# Exchange splitting of the Fe 2p level in a spin-polarised sphere

## Problem

An electron of mass $m$ moves in a spherical potential $V(r)$ and a spherical exchange field $B(r)$, which has the dimension of energy and acts on the spin along a fixed axis $z$. With the rest energy subtracted, the Hamiltonian is

$$H=c\,\boldsymbol\alpha\cdot\mathbf p+(\beta-1)mc^2+V(r)+\beta\Sigma_zB(r). \tag{1}$$

In the standard representation, written in $2\times2$ blocks, $\boldsymbol\alpha$ has the Pauli matrices $\boldsymbol\sigma$ off the diagonal, $\beta=\mathrm{diag}(1,-1)$ and $\Sigma_z=\mathrm{diag}(\sigma_z,\sigma_z)$. A positive $B$ lowers the spin-down states, which corresponds to a spin moment along $+z$.

Model the 2p shell of an atom in ferromagnetic bcc iron by the fixed fields

$$V(r)=-\frac{Z\alpha_{\rm f}\hbar c}{r},\qquad B(r)=B_0e^{-r/a},\qquad B_0=w\,\frac{M}{\mu_B}. \tag{2}$$

The spin moment per atom is $M$ = 2.13 $\mu_B$ (compiled value, listed by Ekholm 2018). The effective charge $Z$ = 22, the range $a$ = 0.5 Å and the exchange energy per Bohr magneton $w$ = 0.4 eV are assumed parameters, so the levels obtained are those of the model. The constants are $mc^2$ = 510.999 keV, the inverse fine-structure constant $1/\alpha_{\rm f}$ = 137.036 and the Bohr radius $a_0$ = 0.5292 Å.

**(a)** Find the matrix elements of $\sigma_z$ between spin-angular functions, and derive the coupled radial equations.

**(b)** Show that dropping a coupling of order $1/c^2$ leaves at most two coupled channels. Find the block structure of the $t$-matrix when the fields are cut off at a radius $R$.

**(c)** With the fields (2) extending to all $r$, solve the radial equations in the space of the six zero-field 2p states. Give the six one-electron levels, the mixing of $2p_{1/2}$ with $2p_{3/2}$, and the spin polarisation $\langle\beta\Sigma_z\rangle$ of each level.

## Solution

### (a) Angular matrix elements

The exchange term depends on position through $r$ and on spin through $\Sigma_z$. It therefore commutes with $J_z=L_z+\hbar\Sigma_z/2$, whose eigenvalue is $\hbar\mu$, and with the parity operator, which is $\beta$ times spatial inversion. The other terms of (1) commute with both as well, so the eigenstates can be chosen with definite $\mu$ and parity.

The spin-angular functions $\chi_\kappa^\mu$ carry the label $\kappa=-l-1$ for $j=l+\tfrac12$ and $\kappa=l$ for $j=l-\tfrac12$. With Condon–Shortley spherical harmonics and $u=\mu/(l+\tfrac12)$, we take

$$\chi_{-l-1}^\mu=\begin{pmatrix}\sqrt{\frac{1+u}{2}}\;Y_l^{\mu-1/2}\\[4pt] \sqrt{\frac{1-u}{2}}\;Y_l^{\mu+1/2}\end{pmatrix},\qquad \chi_{l}^\mu=\begin{pmatrix}-\sqrt{\frac{1-u}{2}}\;Y_l^{\mu-1/2}\\[4pt] \sqrt{\frac{1+u}{2}}\;Y_l^{\mu+1/2}\end{pmatrix}. \tag{3}$$

With these phases they obey $\boldsymbol\sigma\cdot\mathbf L\,\chi_\kappa^\mu=-\hbar(\kappa+1)\chi_\kappa^\mu$ and $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi_\kappa^\mu=-\chi_{-\kappa}^\mu$.

The matrix $\sigma_z$ reverses the sign of the lower entry and leaves the harmonics unchanged. Hence $G_{\kappa\kappa'}=\langle\chi_\kappa^\mu|\sigma_z|\chi_{\kappa'}^\mu\rangle$ vanishes unless both functions have the same $l$, that is, unless $\kappa'=\kappa$ or $\kappa'=-\kappa-1$. The diagonal element is $(1+u)/2-(1-u)/2=u$ for $\kappa=-l-1$, and $-u$ for $\kappa=l$. In the off-diagonal element each of the two entries contributes $-\tfrac12\sqrt{1-u^2}$. Since $\kappa+\tfrac12$ equals $-(l+\tfrac12)$ for $\kappa=-l-1$ and $l+\tfrac12$ for $\kappa=l$,

$$G_{\kappa\kappa}=-\frac{\mu}{\kappa+\frac12},\qquad G_{\kappa,-\kappa-1}=-\sqrt{1-\left(\frac{\mu}{\kappa+\frac12}\right)^2}. \tag{4}$$

The sign of the second element belongs to the phases chosen in (3). For $|\mu|=l+\tfrac12$ that element is zero, and the partner with $j=l-\tfrac12$ does not exist.

### Radial equations

Expand a state of given $\mu$ and parity as

$$\psi=\frac1r\sum_\kappa\begin{pmatrix}P_\kappa(r)\,\chi_\kappa^\mu\\ iQ_\kappa(r)\,\chi_{-\kappa}^\mu\end{pmatrix},$$

where $P_\kappa$ and $Q_\kappa$ are the large and small radial components of channel $\kappa$. The identity $\boldsymbol\sigma\cdot\mathbf p=-i\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,(\hbar\,\partial_r-\boldsymbol\sigma\cdot\mathbf L/r)$ gives

$$\boldsymbol\sigma\cdot\mathbf p\,\frac{P_\kappa}{r}\chi_\kappa^\mu=\frac{i\hbar}{r}\left(\frac{dP_\kappa}{dr}+\frac{\kappa}{r}P_\kappa\right)\chi_{-\kappa}^\mu ,$$

and the same relation with $\kappa\to-\kappa$ applies to $Q_\kappa$. Project the upper half of $H\psi=E\psi$ on $\chi_\kappa^\mu$ and the lower half on $\chi_{-\kappa}^\mu$:

$$\begin{aligned}EP_\kappa&=-\hbar c\left(\frac{d}{dr}-\frac\kappa r\right)Q_\kappa+VP_\kappa+B\sum_{\kappa'}G_{\kappa\kappa'}P_{\kappa'},\\ EQ_\kappa&=\hbar c\left(\frac{d}{dr}+\frac\kappa r\right)P_\kappa+(V-2mc^2)Q_\kappa-B\sum_{\kappa'}G_{-\kappa,-\kappa'}Q_{\kappa'}.\end{aligned} \tag{5}$$

The minus sign before the last sum comes from $\beta$.

### (b) Reduction to blocks

The first sum in (5) couples $\kappa$ to $-\kappa-1$, which has the same $l$. The second couples $-\kappa$ to $-\kappa'=\kappa-1$, so that $\kappa'=1-\kappa$. This takes $\kappa=-l-1$ to $\kappa'=l+2$, a channel with orbital quantum number $l+2$, and for $l\ge2$ it takes $\kappa=l$ to a channel with $l-2$. Together the two couplings generate an infinite chain. For odd parity and $|\mu|=\tfrac12$ it runs $p_{1/2},\,p_{3/2},\,f_{5/2},\,f_{7/2},\dots$, with links alternating between large and small components.

To leading order in $1/c$ at fixed $E$, $V$ and $B$, the second equation of (5) gives

$$Q_\kappa=\frac{\hbar}{2mc}\left(\frac{d}{dr}+\frac\kappa r\right)P_\kappa .$$

The matrix element that changes $l$ contains $\int BQ_\kappa Q_{1-\kappa}\,dr$ and is therefore of order $1/c^2$, whereas $\int BP_\kappa P_{-\kappa-1}\,dr$ is of order $c^0$. We drop the coupling of $l$ to $l\pm2$ and keep the diagonal element $G_{-\kappa,-\kappa}=\mu/(\kappa-\tfrac12)$. The coupled radial Dirac equations become

$$\boxed{\begin{aligned}EP_\kappa&=-\hbar c\left(\frac{d}{dr}-\frac\kappa r\right)Q_\kappa+\left[V-\frac{\mu B}{\kappa+\frac12}\right]P_\kappa-B\sqrt{1-\frac{\mu^2}{(\kappa+\frac12)^2}}\;P_{-\kappa-1},\\ EQ_\kappa&=\hbar c\left(\frac{d}{dr}+\frac\kappa r\right)P_\kappa+\left[V-2mc^2-\frac{\mu B}{\kappa-\frac12}\right]Q_\kappa .\end{aligned}} \tag{6}$$

Each pair $(l,\mu)$ now forms a closed system, with $n=2$ channels for $|\mu|<l+\tfrac12$ and $n=1$ for $|\mu|=l+\tfrac12$.

For scattering, cut the fields off at $R$ and take $E>0$, with the wave number defined by $(\hbar ck)^2=E(E+2mc^2)$. At the origin $B$ is bounded while $V$ diverges, so the solutions start as in the Coulomb problem, with one regular solution per channel. Label these $n$ solutions by $\nu$. Outside the sphere the channels decouple, and

$$\begin{pmatrix}P_{\kappa\nu}\\Q_{\kappa\nu}\end{pmatrix}=\mathcal J_\kappa(r)\,A_{\kappa\nu}+\mathcal H_\kappa(r)\,C_{\kappa\nu}.$$

Here $\mathcal J_\kappa$ and $\mathcal H_\kappa$ are the free solutions with large components $rj_l(kr)$ and $rh_l^{(1)}(kr)$, built from the spherical Bessel and outgoing Hankel functions. Continuity of $P$ and $Q$ at $R$ fixes the $n\times n$ matrices $A$ and $C$.

The matrix $A$ is invertible, because a regular solution made up entirely of outgoing waves would violate current conservation. Multiplying by $A^{-1}$ gives solutions with a single incident channel. With the convention that these have the form $\mathcal J_\kappa\delta_{\kappa\kappa'}-ik\,\mathcal H_\kappa t_{\kappa\kappa'}$,

$$t^{(l\mu)}=\frac ik\,CA^{-1}.$$

For each $l$ the $t$-matrix thus consists of $2l$ blocks of size $2\times2$ and two blocks of size $1\times1$. For $l=1$, the values $\mu=\pm\tfrac12$ couple $p_{3/2}$ ($\kappa=-2$) to $p_{1/2}$ ($\kappa=1$), and $\mu=\pm\tfrac32$ belong to $p_{3/2}$ alone. The bound states obey the same equations (6) and fall into the same blocks.

### (c) Zero-field states

Define

$$\zeta=Z\alpha_{\rm f},\qquad \gamma_1=\sqrt{1-\zeta^2},\qquad \gamma_2=\sqrt{4-\zeta^2},\qquad N=\sqrt{2+2\gamma_1},$$

and the dimensionless radii $s=Zr/a_0$ and $x=2s/N$. For $B=0$, equations (6) have the Dirac–Coulomb 2p solutions

$$\begin{pmatrix}\bar P_{-2}\\ \bar Q_{-2}\end{pmatrix}\propto s^{\gamma_2}e^{-s/2}\begin{pmatrix}\sqrt{2+\gamma_2}\\-\sqrt{2-\gamma_2}\end{pmatrix},\qquad \bar E_{-2}=mc^2\left(\frac{\gamma_2}{2}-1\right),$$

$$\begin{pmatrix}\bar P_{1}\\ \bar Q_{1}\end{pmatrix}\propto x^{\gamma_1}e^{-x/2}\begin{pmatrix}\sqrt{2+N}\,[x+(2-N)(N+1)]\\ \sqrt{2-N}\,[N(N+1)-x]\end{pmatrix},\qquad \bar E_{1}=mc^2\left(\frac N2-1\right).$$

The constants of proportionality are taken positive and fixed by $\int_0^\infty(\bar P_\kappa^2+\bar Q_\kappa^2)\,dr=1$. The data give $\zeta$ = 0.16054, $\gamma_1$ = 0.987029, $\gamma_2$ = 1.993546 and $N$ = 1.993504. Because $\gamma_2^2-N^2=(1-\gamma_1)^2$, the spin–orbit splitting is

$$\Delta=\bar E_{-2}-\bar E_1=\frac{mc^2(1-\gamma_1)^2}{2(\gamma_2+N)}=10.782\ \text{eV}.$$

From here on, energies are measured from the centroid $(2\bar E_{-2}+\bar E_1)/3$ of the six states. The zero-field levels then lie at $\Delta/3$ and $-2\Delta/3$.

### Exchange integrals

Insert $(P_\kappa,Q_\kappa)=y_\kappa(\bar P_\kappa,\bar Q_\kappa)$, with constant amplitudes $y_\kappa$, in (6). Multiply the first equation by $\bar P_\kappa$ and the second by $\bar Q_\kappa$, add them and integrate over $r$. The terms without $B$ give the zero-field energy, and the diagonal exchange term is

$$-\mu\int_0^\infty B\left[\frac{\bar P_\kappa^2}{\kappa+\frac12}+\frac{\bar Q_\kappa^2}{\kappa-\frac12}\right]dr .$$

It equals $\tfrac23\mu\,b_{3/2}$ for $\kappa=-2$ and $-\tfrac23\mu\,b_{1/2}$ for $\kappa=1$, while the off-diagonal term is $-\rho_\mu b_\times$. Here $\rho_\mu=\sqrt{1-4\mu^2/9}$ and

$$\begin{aligned}b_{3/2}&=\int_0^\infty B\left(\bar P_{-2}^2+\tfrac35\bar Q_{-2}^2\right)dr,\\ b_{1/2}&=\int_0^\infty B\left(\bar P_1^2+3\bar Q_1^2\right)dr,\\ b_\times&=\int_0^\infty B\,\bar P_{-2}\bar P_1\,dr .\end{aligned} \tag{7}$$

The coupling dropped in (b) connects p to f channels, so it has no matrix element within this six-state space.

In terms of $s$, the field is $B=B_0e^{-\eta s}$, with $B_0$ = 0.852 eV and $\eta=a_0/(Za)$ = 0.04811. Each integral, including the normalisation, is a sum of terms of the form

$$\int_0^\infty s^qe^{-\lambda s}\,ds=\frac{\Gamma(q+1)}{\lambda^{q+1}}.$$

For $\kappa=-2$ the large and small components have the same shape and carry the fractions $(2+\gamma_2)/4$ and $(2-\gamma_2)/4$ of the norm. The field changes $\lambda$ from $1$ to $1+\eta$, so

$$b_{3/2}=\frac{8+\gamma_2}{10}\,\frac{B_0}{(1+\eta)^{2\gamma_2+1}}=0.6736\ \text{eV}.$$

Term-by-term integration of the other two gives $b_{1/2}$ = 0.6779 eV and $b_\times$ = 0.6735 eV.

As a check, let $\zeta\to0$ at fixed $\eta$. The small components vanish and both large components become proportional to $s^2e^{-s/2}$, so all three integrals tend to $B_0(1+\eta)^{-5}$ = 0.6736 eV. The three values above lie within one per cent of this limit.

### The six levels

For $\mu=\pm\tfrac12$ the amplitudes $(y_{-2},y_1)$ form an eigenvector of

$$h_\mu=\begin{pmatrix}\frac13\Delta+\frac23\mu\,b_{3/2}&-\rho_\mu b_\times\\[2pt]-\rho_\mu b_\times&-\frac23\Delta-\frac23\mu\,b_{1/2}\end{pmatrix}.$$

For $\mu=\pm\tfrac32$ the block reduces to the upper left element. Introduce half the difference of the diagonal elements and the level repulsion,

$$D_\mu=\frac\Delta2+\frac\mu3\left(b_{3/2}+b_{1/2}\right),\qquad \delta_\mu=\sqrt{D_\mu^2+\rho_\mu^2b_\times^2}-D_\mu .$$

The eigenvalues, labelled by the value of $j$ from which they start at zero field, are

$$\boxed{E_{3/2,\mu}=\frac\Delta3+\frac{2\mu}{3}b_{3/2}+\delta_\mu,\qquad E_{1/2,\mu}=-\frac{2\Delta}{3}-\frac{2\mu}{3}b_{1/2}-\delta_\mu ,} \tag{8}$$

with $\delta_{\pm3/2}=0$. For $\mu=\pm\tfrac12$ the coupling is $\rho_\mu b_\times=\tfrac{2\sqrt2}{3}b_\times$ = 0.6350 eV. With $D_{1/2}$ = 5.616 eV and $D_{-1/2}$ = 5.166 eV, the repulsions are $\delta_{1/2}$ = 35.8 meV and $\delta_{-1/2}$ = 38.9 meV.

The upper eigenvector is $(\cos\theta_\mu,-\sin\theta_\mu)$ and the lower one is $(\sin\theta_\mu,\cos\theta_\mu)$, where $\tan2\theta_\mu=\rho_\mu b_\times/D_\mu$. The weight of the admixed channel is $\sin^2\theta_\mu$.

The matrix of $\beta\Sigma_z$ is the exchange part of $h_\mu$ with $B$ replaced by $1$. That replacement turns the integrals (7) into the pure numbers $S_{3/2}$ = 0.9994, $S_{1/2}$ = 1.0032 and $S_\times$ = 0.9983, and gives

$$\begin{aligned}\langle\beta\Sigma_z\rangle_{3/2,\mu}&=\tfrac23\mu\left(S_{3/2}\cos^2\theta_\mu-S_{1/2}\sin^2\theta_\mu\right)+\rho_\mu S_\times\sin2\theta_\mu,\\ \langle\beta\Sigma_z\rangle_{1/2,\mu}&=\tfrac23\mu\left(S_{3/2}\sin^2\theta_\mu-S_{1/2}\cos^2\theta_\mu\right)-\rho_\mu S_\times\sin2\theta_\mu .\end{aligned} \tag{9}$$

| Parent level | $\mu$ | Energy (eV) | Admixed weight (%) | $\langle\beta\Sigma_z\rangle$ |
|---|---|---|---|---|
| $2p_{3/2}$ | $+3/2$ | 4.267 | 0 | 0.999 |
| $2p_{3/2}$ | $+1/2$ | 3.854 | 0.32 | 0.437 |
| $2p_{3/2}$ | $-1/2$ | 3.408 | 0.37 | -0.216 |
| $2p_{3/2}$ | $-3/2$ | 2.920 | 0 | -0.999 |
| $2p_{1/2}$ | $-1/2$ | -7.001 | 0.37 | 0.217 |
| $2p_{1/2}$ | $+1/2$ | -7.449 | 0.32 | -0.438 |

### Consequences

The six energies sum to zero, because the terms linear in $\mu$ cancel between $\pm\mu$ and the repulsions cancel within each block. The field therefore leaves the centroid in place. The energy rises with $\mu$ in the quartet and falls with $\mu$ in the doublet, following the opposite signs of $G_{-2,-2}=2\mu/3$ and $G_{11}=-2\mu/3$.

The total width of the quartet is $2b_{3/2}$ = 1.347 eV, set by the two $1\times1$ blocks. Without the coupling of $\kappa$ to $-\kappa-1$, its levels would be equally spaced by $\tfrac23b_{3/2}$ = 0.449 eV. The coupling raises the two inner levels, and the spacings from top to bottom become 0.413 eV, 0.446 eV and 0.488 eV. The doublet is split by $\tfrac23b_{1/2}+\delta_{1/2}-\delta_{-1/2}$ = 0.449 eV.

The three spacings of the quartet, from (8), are plotted against $B_0$ at fixed $Z$ = 22 and $a$ = 0.5 Å, together with the uncoupled value $\tfrac23b_{3/2}$. They follow that line in a weak field and have only begun to separate at the model value for iron, $B_0$ = 0.852 eV. As the field grows, the top spacing falls below the line by $\delta_{1/2}$ and the bottom one rises above it by $\delta_{-1/2}$, while the middle one stays closest because the two repulsions partly cancel in it.

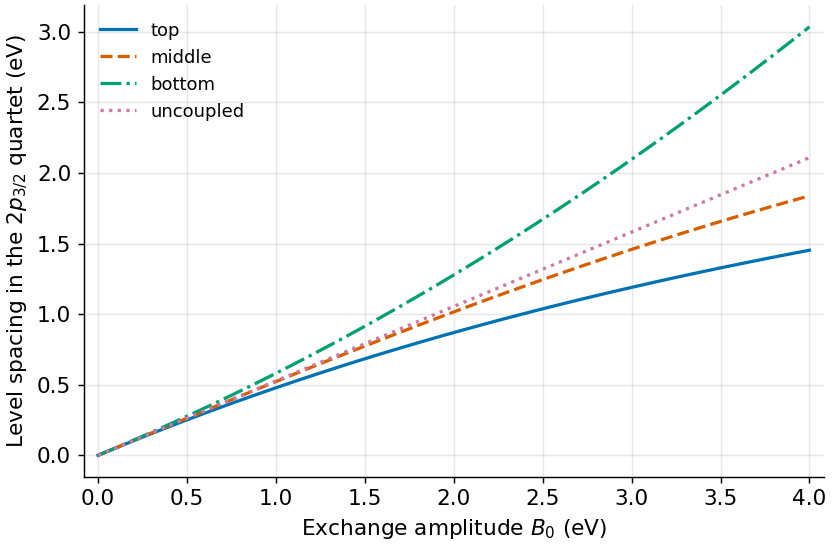

The admixed weights are below one per cent and are of second order in $\theta_\mu$, while the last terms of (9) are of first order. For the upper level with $\mu=+\tfrac12$, the mixing raises the spin polarisation from $S_{3/2}/3$ = 0.333 to 0.437.

These numbers hold under the premises used: one electron in the fixed spherical fields (2) with the assumed $Z$, $a$ and $w$, a single spin axis, and the space of the six zero-field 2p states.